# Rank three energy levels by their weight

Electrons hop along a chain of atoms and repel each other when two share an atom. In this model, $t$ sets the hopping and $U$ the repulsion. For an electron wave of fixed momentum $k$, the blue curve gives $f(x)=\varepsilon_k+\Sigma(k,x)$: the energy without repulsion plus a shift that itself depends on the energy $x$. The shift was averaged from an exactly solved two-atom cluster.

A level sits wherever $f(x)=x$, at A, B and C. Each has a weight, its share of the total response when an electron with this momentum is added or removed. The three weights add up to 1, but none of them is plotted.

**Your task:**

1. Order A, B and C by weight, using only the shape of the curves.
2. Decide from the red paths alone whether any level holds more than half of the total.
3. Estimate the weight of B.

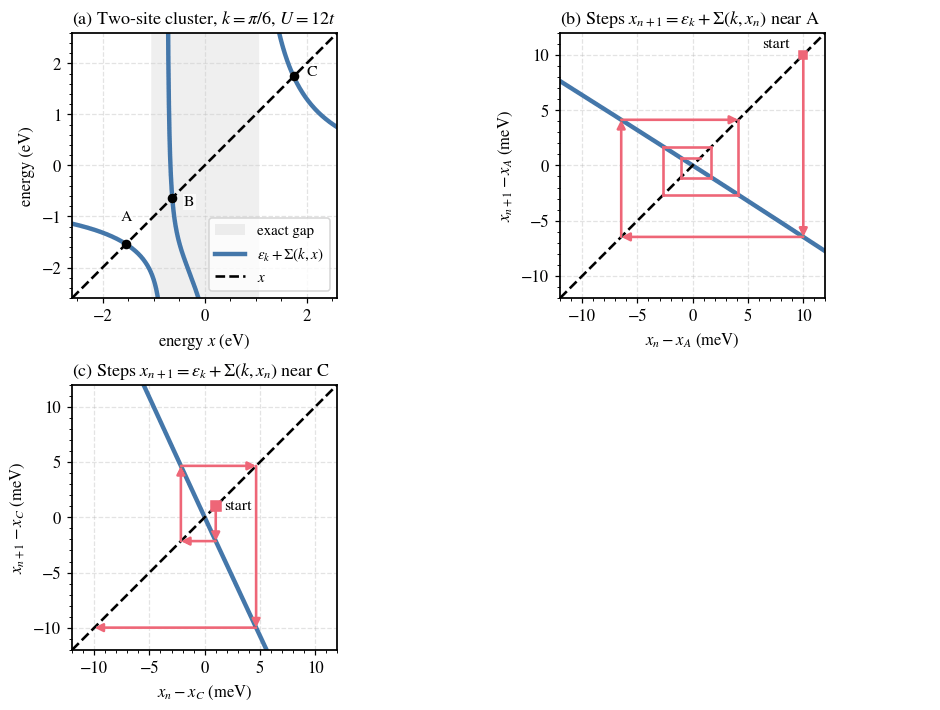

## Line of reasoning

**From slope to weight.** The response is $1/(x-f(x))$. Close to a crossing at $x_0$, the curve is nearly a straight line of slope $m$, so

$$\frac{1}{x-f(x)}\approx\frac{1}{1-m}\cdot\frac{1}{x-x_0}.$$

The weight is the factor $1/(1-m)$. The blue curve falls through every crossing, so $m$ is negative, and a steeper fall means a smaller weight. Comparing the steepness in panel (a) gives the order A, C, B, from largest to smallest.

**What the spirals say.** The red paths feed each result back in as the next energy. Near a crossing, every step multiplies the distance from it by $m$. The path closes in if the slope is gentler than $-1$, which is the same as a weight above $\tfrac12$. Now compare the arrows in (b) and (c): only one path winds inwards, and its level holds more than half.

There could never be two such levels, because the weights add up to 1. Repeated substitution can therefore home in on at most one level at each momentum.

**The weight of B.** B has no close-up, but the other two levels fix its share.

- For A, the first downward arrow in (b) starts 10 meV from the crossing and ends near $-6.5$ meV. So $m\approx-0.65$, and the weight is $1/1.65\approx0.61$.
- For C, take the last downward arrow in (c). Divide the height where it ends by its horizontal position to get $m$, then find $1/(1-m)$.

Subtract both weights from 1. You should be left with 0.07 to 0.08, which corresponds to a slope of around $-12$ at B, in keeping with the almost upright curve there.

**What that number means.** B lies in the grey band, where the exact infinite chain has no levels at all. It is a product of the averaging, which makes the shift blow up at two fixed energies inside the gap. Between them the blue curve plunges from far above the diagonal to far below, so it has to cross. Your estimate is the share of the response that this approximation misplaces into the gap at this momentum.